# Oral examination: the polarizability of a surface group

**Examiner:** We attach polar groups to a silicon surface, Si(111). They stand upright, with their positive ends outward. Why does the work function fall?

**Student:** An escaping electron crosses the layer from its negative to its positive side. The field in the layer helps it out.

**Examiner:** And what does a group feel from its neighbours?

**Student:** Beside an upright dipole the field points the opposite way. All the groups are upright, so the neighbours' fields oppose each group's dipole and, if the group is polarizable, shrink it.

**Examiner:** Write that down. Let $\mu_0$ be the dipole of a lone group, $\mu$ its value in the layer and $\alpha$ the polarizability volume along the normal. $S$ is the sum of $1/R^3$ over all neighbours at distance $R$.

**Student:** The induced part is $-\alpha S\mu$, so $\mu=\mu_0-\alpha S\mu$, which gives

$$\frac{\mu_0}{\mu}=1+\alpha S.$$

**Examiner:** Good. Here is that model worked out for point dipoles, with the band bending held fixed and the silicon's response to the dipoles' fields left out. In A the groups ignore one another. In B they interact and are spread evenly. In C they interact too, but gather in very large, fully packed islands, and the lowering is averaged over the surface. I want $\alpha$, which is on neither axis.

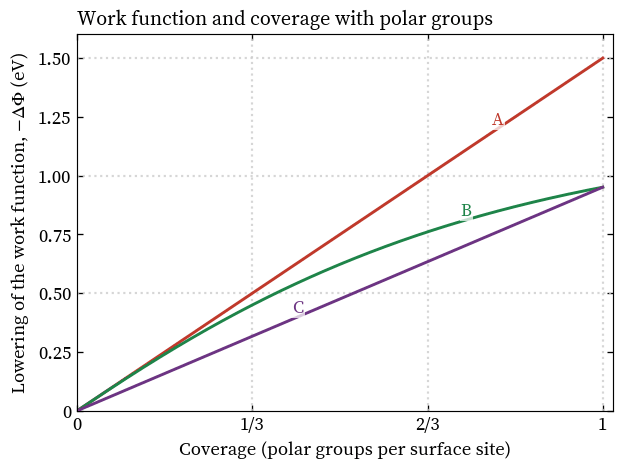

**Examiner:** Start with C. Why is it straight?

**Student:** Each new group adds the same amount. So in C the groups don't influence one another.

**Examiner:** Which line shows groups that don't influence one another?

**Student:** The red one, A. Purple is less steep from the very start, so its groups must be weakened already at low coverage.

**Examiner:** Weakened by how much? Look at the right edge.

**Student:** Purple meets green there, at the full layer. So a group in an island has the full-layer dipole, however little of the surface is covered. Adding groups enlarges the islands, but the surroundings inside them stay the same. The line is straight because the weakening is constant.

**Examiner:** Then where will you read off $\mu/\mu_0$ for the full layer?

**Student:** Anywhere, as the ratio of purple to red. Coverage 2/3 is convenient: red passes through 1.00 eV there, so the height of purple in eV is numerically the fraction of the dipole that survives.

**Examiner:** Read it, and continue.

**Student:** I take the inverse of that height and subtract one. That gives $\alpha S\approx0.6$. Now I need $S$.

**Examiner:** For a full hexagonal layer, $S=11.0/s^3$, with a spacing $s=3.84$ Å between sites.

**Student:** Then $S=11.0/56.6\approx0.19$ Å$^{-3}$, and

$$\alpha\approx\frac{0.6}{0.19}\approx3\ \text{Å}^3.$$

**Examiner:** Does your number also account for the green curve? Take coverage 1/3, with the groups in a regular hexagonal pattern and the other sites empty.

**Student:** Each group has three times the area, so the spacing grows by $\sqrt3$. $S$ goes as the inverse cube of the spacing and falls by $3^{3/2}\approx5.2$. That leaves $\alpha S\approx0.6/5.2\approx0.12$, so green should lie about a tenth below red.

**Examiner:** Check it.

**Student:** Red goes through the crossing of the dotted lines at 1/3. Green passes just beneath, and the gap is about a tenth of red's height. It fits.

**Examiner:** At that same coverage, purple is much lower than green. What has changed between them?

**Student:** Only the arrangement. The number of groups is the same, and so is $\alpha$. Spreading the groups out weakens their mutual opposition, so the same amount of material lowers the work function more.

**Examiner:** So what would you need to know before extracting $\alpha$ from a single point at partial coverage?

**Student:** Whether the groups are spread out or clustered. At the full layer the question disappears, because green and purple end at the same point.